# Occupancy bound for a negative-$U$ carbon vacancy

**Result.** A carbon vacancy in SiC has charge states $0$, $-1$, $-2$ with degeneracies $g_0,g_1,g_2$ and pairing energy $U=-|U|$. In equilibrium at temperature $T$ its singly charged fraction obeys, for every position of the Fermi level,

$$
f_1\le\frac{1}{1+R},\qquad R=\frac{2\sqrt{g_0g_2}}{g_1}\,e^{|U|/2kT}.
$$

Equality holds at one Fermi level. There the $0$ and $-2$ populations are equal, and it lies $\tfrac12 kT\ln(g_0/g_2)$ from the mean of the two acceptor levels.

## 1. Premises and conventions

- The index $n=0,1,2$ counts the electrons added to the neutral vacancy. The charge is $-ne$, with $e>0$.
- Charge state $n$ has $g_n>0$ configurations of equal energy $E_n$. Spin and orbital multiplicity are both counted in $g_n$.
- The number of vacancies is fixed. The vacancies are independent of each other.
- Each vacancy exchanges electrons with a reservoir of temperature $T$ and electron chemical potential $\mu$ (the Fermi level).
- $E_n$ and $g_n$ do not depend on $\mu$. Electron energies and $\mu$ share one zero and increase upwards.

The acceptor levels are the energies of adding the first and the second electron:

$$
\varepsilon_1=\varepsilon(0/-)=E_1-E_0,\qquad
\varepsilon_2=\varepsilon(-/2-)=E_2-E_1 .
$$

The pairing energy and the mean level are

$$
U=\varepsilon_2-\varepsilon_1=E_0+E_2-2E_1,\qquad
\bar\varepsilon=\tfrac12(\varepsilon_1+\varepsilon_2).
$$

For $U=-|U|$ these relations invert to

$$
\varepsilon_1=\bar\varepsilon+\tfrac12|U|,\qquad
\varepsilon_2=\bar\varepsilon-\tfrac12|U| .
$$

The second electron therefore enters at a lower energy than the first.

## 2. Statistical weights

The grand canonical weight of charge state $n$ is $g_n\exp[-(E_n-n\mu)/kT]$. Division of all three weights by the common factor $e^{-E_0/kT}$ leaves the fractions unchanged and gives

$$
w_0=g_0,\qquad
w_1=g_1e^{(\mu-\varepsilon_1)/kT},\qquad
w_2=g_2e^{(2\mu-\varepsilon_1-\varepsilon_2)/kT}.
$$

Define

$$
x=e^{(\mu-\bar\varepsilon)/kT}>0 .
$$

Insert $\varepsilon_1=\bar\varepsilon+|U|/2$ in $w_1$ and $\varepsilon_1+\varepsilon_2=2\bar\varepsilon$ in $w_2$:

$$
w_0=g_0,\qquad
w_1=g_1\,x\,e^{-|U|/2kT},\qquad
w_2=g_2\,x^2 .
$$

At fixed $\bar\varepsilon$ the pairing energy enters $w_1$ and neither of the other weights. The fractions are $f_n=w_n/(w_0+w_1+w_2)$.

The exponent contains $|U|/2$ for the following reason. At $\mu=\bar\varepsilon$ the energies $E_n-n\mu$ of the states $n=0$ and $n=2$ coincide, since $E_2-E_0=2\bar\varepsilon$. The state $n=1$ lies above them by $\varepsilon_1-\bar\varepsilon=|U|/2$.

## 3. The bound

Divide numerator and denominator of $f_1$ by $w_1$:

$$
f_1=\frac{1}{1+\dfrac{e^{|U|/2kT}}{g_1}\left(\dfrac{g_0}{x}+g_2x\right)} .
$$

A square of a real number is not negative, so

$$
\left(\sqrt{g_0/x}-\sqrt{g_2x}\right)^2\ge 0
\quad\Longrightarrow\quad
\frac{g_0}{x}+g_2x\ge 2\sqrt{g_0g_2}.
$$

The bracket multiplies a positive factor in the denominator. Replacing it by its minimum makes the denominator smallest and the fraction largest:

$$
\boxed{\,f_1\le\frac{1}{1+\dfrac{2\sqrt{g_0g_2}}{g_1}\,e^{|U|/2kT}}=\frac1{1+R}\,}
$$

Equality requires the square to vanish, hence $g_0/x=g_2x$ and $x=\sqrt{g_0/g_2}$. In terms of the Fermi level,

$$
\mu^*=\bar\varepsilon+\frac{kT}{2}\ln\frac{g_0}{g_2}.
$$

For $g_0=g_2$ the maximum lies at the mean level itself.

## 4. Fractions about the maximum

Measure the Fermi level from $\mu^*$ in units of $kT$:

$$
y=\frac{\mu-\mu^*}{kT},\qquad x=\sqrt{g_0/g_2}\;e^{y}.
$$

The two weight ratios become

$$
\frac{w_0}{w_1}=\frac{g_0e^{|U|/2kT}}{g_1x}=\frac R2e^{-y},\qquad
\frac{w_2}{w_1}=\frac{g_2x\,e^{|U|/2kT}}{g_1}=\frac R2e^{y}.
$$

Their sum is $R\cosh y$. Hence

$$
f_1=\frac{1}{1+R\cosh y},\qquad
f_0=\frac{(R/2)e^{-y}}{1+R\cosh y},\qquad
f_2=\frac{(R/2)e^{y}}{1+R\cosh y}.
$$

- **Maximum.** $\cosh y\ge1$, with equality at $y=0$, reproduces the bound. The curvature there is $d^2f_1/dy^2=-R/(1+R)^2<0$.
- **Symmetry.** $f_1$ is even in $y$, and $y\to-y$ interchanges $f_0$ and $f_2$.
- **Width.** Half of the maximum is reached when $1+R\cosh y=2(1+R)$, so $\cosh y=2+1/R$. The full width at half maximum on the Fermi-level axis is

$$
\Delta\mu_{1/2}=2kT\,\operatorname{arcosh}\!\left(2+\frac1R\right).
$$

## 5. Exchange of the neutral and doubly charged populations

The ratio of the outer states follows from $w_2/w_0$:

$$
\frac{f_2}{f_0}=\frac{g_2}{g_0}\,e^{2(\mu-\bar\varepsilon)/kT}=e^{2y}.
$$

It equals 1 at $\mu=\mu^*$. The neutral state outweighs the doubly charged one below $\mu^*$, and the order is reversed above. The factor 2 in the exponent comes from the two electrons transferred. The ratio rises from $1/10$ to $10$ when $2y$ grows by $2\ln10$, thus over

$$
\Delta\mu_{10}=kT\ln 10 .
$$

The mean number of added electrons is $N=f_1+2f_2$. With $f_0+f_1+f_2=1$ this is $N=1+f_2-f_0$, or

$$
N=1+\frac{R\sinh y}{1+R\cosh y}.
$$

$N$ tends to 0 for $y\to-\infty$, equals 1 at $y=0$, and tends to 2 for $y\to+\infty$. Its slope at the centre is

$$
\left.\frac{dN}{dy}\right|_{0}=\frac{R}{1+R}=1-f_1(\mu^*).
$$

A mean occupancy of one electron at $\mu^*$ is thus compatible with a small singly charged fraction: the average is then formed by equal numbers of neutral and doubly charged vacancies.

## 6. The same bound from disproportionation

Consider the reaction

$$
2V_{\mathrm C}^{-}\;\rightleftharpoons\;V_{\mathrm C}^{0}+V_{\mathrm C}^{2-}.
$$

Its energy is $E_0+E_2-2E_1=U=-|U|$. The weights of Section 2 give

$$
\frac{f_1^2}{f_0f_2}=\frac{w_1^2}{w_0w_2}=\frac{g_1^2}{g_0g_2}\,e^{-|U|/kT}=\frac{4}{R^2}.
$$

The Fermi level has cancelled. Two positive numbers of fixed sum $f_0+f_2=1-f_1$ have their largest product when they are equal:

$$
f_0f_2\le\left(\frac{1-f_1}{2}\right)^2 .
$$

Therefore

$$
f_1=\frac2R\sqrt{f_0f_2}\le\frac{1-f_1}{R}
\quad\Longrightarrow\quad
f_1(1+R)\le1 .
$$

This is the bound again, with equality at $f_0=f_2$. The full $|U|$ stands in the reaction constant. The square root turns it into the $|U|/2$ of the bound.

## 7. Consequences

**Temperature.** For $|U|>0$, with $|U|$ and $g_n$ independent of $T$, $R$ decreases as $T$ rises, so the bound increases with $T$. It tends to 0 for $T\to0$ and to $1/(1+2\sqrt{g_0g_2}/g_1)$ for $T\to\infty$.

**Rank of the singly charged state.** From Section 4, the larger of $f_0/f_1$ and $f_2/f_1$ is $(R/2)e^{|y|}\ge R/2$. If $R>2$, one of the outer states outweighs the singly charged state at every Fermi level. The condition $R>2$ reads

$$
|U|>2kT\ln\frac{g_1}{\sqrt{g_0g_2}} .
$$

If $R<2$, the singly charged state is the most populated one at $y=0$. For $g_1>\sqrt{g_0g_2}$ this occurs even with $U<0$, provided that $|U|$ lies below the stated threshold.

**Limit on $|U|$ from one occupancy.** Suppose $f_1$ is known at a single, unspecified Fermi level. The bound gives $R\le(1-f_1)/f_1$, and hence

$$
|U|\le 2kT\ln\!\left[\frac{g_1}{2\sqrt{g_0g_2}}\,\frac{1-f_1}{f_1}\right].
$$

**Several classes of site.** Let a fraction $c_j$ of the vacancies have parameter $R_j$, with $\sum_jc_j=1$. The total singly charged fraction satisfies

$$
\sum_jc_jf_{1,j}\le\sum_j\frac{c_j}{1+R_j}\le\frac{1}{1+\min_jR_j}.
$$

The first equality requires all classes with $c_j>0$ to share the same $\mu^*$.

**Further charge states.** Any additional charge state adds a positive weight to the denominator of $f_1$ and leaves $w_1$ unchanged. It lowers $f_1$, so the bound continues to hold.

## 8. Illustration: $Z_{1/2}$ centre of 4H-SiC

The centre is modelled as one class of carbon vacancy with the three charge states above.

- Given: $T=$ 300 K and $|U|=$ 0.1 eV.
- Assumed spin degeneracies: $g_0=$ 1, $g_1=$ 2, $g_2=$ 1. They describe two singlets and one doublet without orbital degeneracy.
- Assumed total vacancy concentration: $N_V=$ 10¹⁴ cm$^{-3}$.

**Step 1: exponent.** The thermal energy is $kT=$ 25.9 meV, so $|U|/2kT=$ 1.93.

**Step 2: parameter $R$.** With the assumed degeneracies $2\sqrt{g_0g_2}/g_1=1$, and

$$R=e^{|U|/2kT}.$$

Its value is 6.92.

**Step 3: bound.** The largest singly charged fraction is $1/(1+R)=$ 0.126. For the assumed $N_V$, the concentration of singly charged vacancies is at most 1.26 × 10¹³ cm$^{-3}$.

**Step 4: position.** Since $g_0=g_2$, the maximum lies at $\mu^*=\bar\varepsilon$. The levels $\varepsilon_1$ and $\varepsilon_2$ lie 50 meV above and below it. At $\mu^*$ the neutral and doubly charged fractions are each 0.437.

The fractions of Section 4 give:

| $\mu-\bar\varepsilon$ (meV) | $f_0$ | $f_1$ | $f_2$ | $N$ |
|---:|---:|---:|---:|---:|
| −50 | 0.941 | 0.0393 | 0.0197 | 0.0787 |
| −25 | 0.797 | 0.0876 | 0.115 | 0.318 |
| 0 | 0.437 | 0.126 | 0.437 | 1 |
| 25 | 0.115 | 0.0876 | 0.797 | 1.68 |
| 50 | 0.0197 | 0.0393 | 0.941 | 1.92 |

**Step 5: widths.** The ratio $f_2/f_0$ passes from $1/10$ to $10$ within 59.5 meV. The full width at half maximum of $f_1$ is 72.2 meV.

**Step 6: rank.** The threshold $2kT\ln(g_1/\sqrt{g_0g_2})$ is 35.8 meV, below the given $|U|$. In this model the singly charged state is therefore not the most populated one at any Fermi level.

The plot below shows the three fractions against the Fermi level for $T=$ 300 K, $|U|=$ 0.1 eV and the assumed degeneracies $g_0=$ 1, $g_1=$ 2, $g_2=$ 1. The curve of $f_1$ touches the bound only at $\mu=\bar\varepsilon$, where $f_0$ and $f_2$ cross. At every Fermi level at least one of the outer fractions lies above $f_1$.

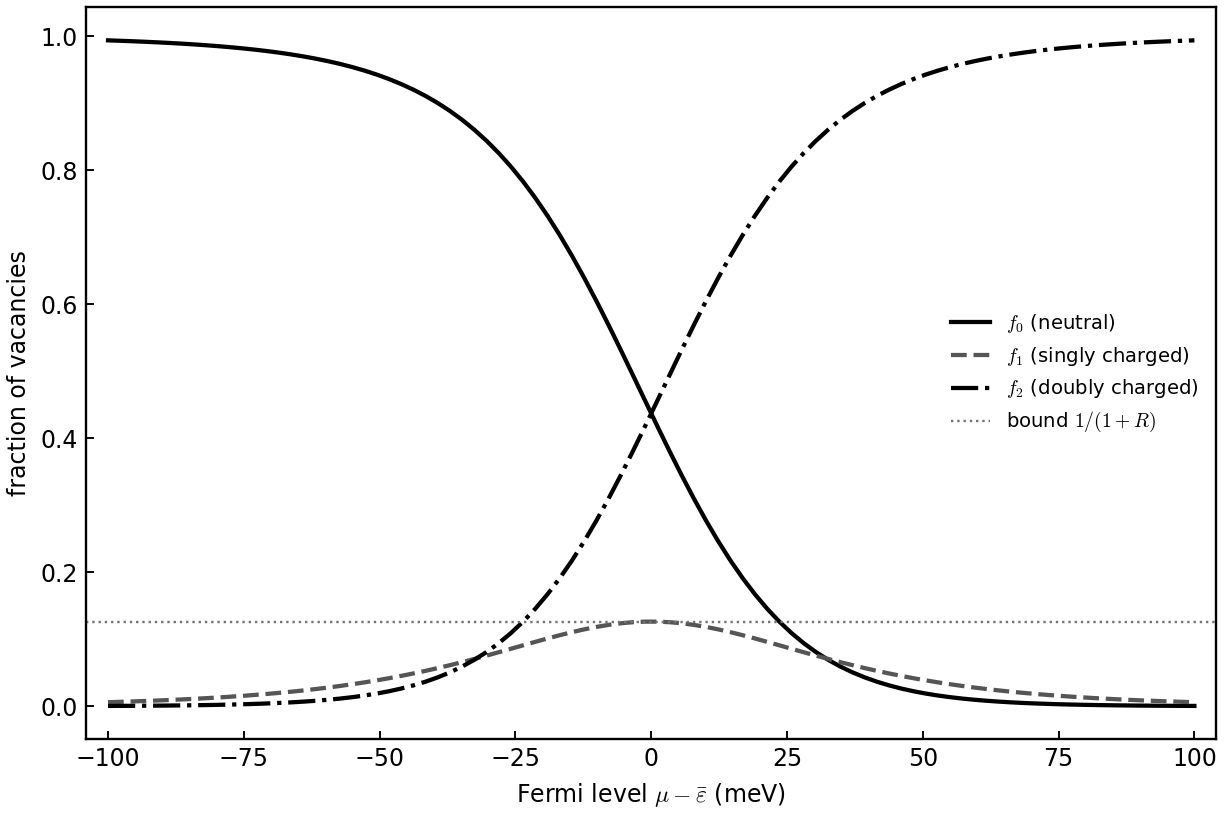

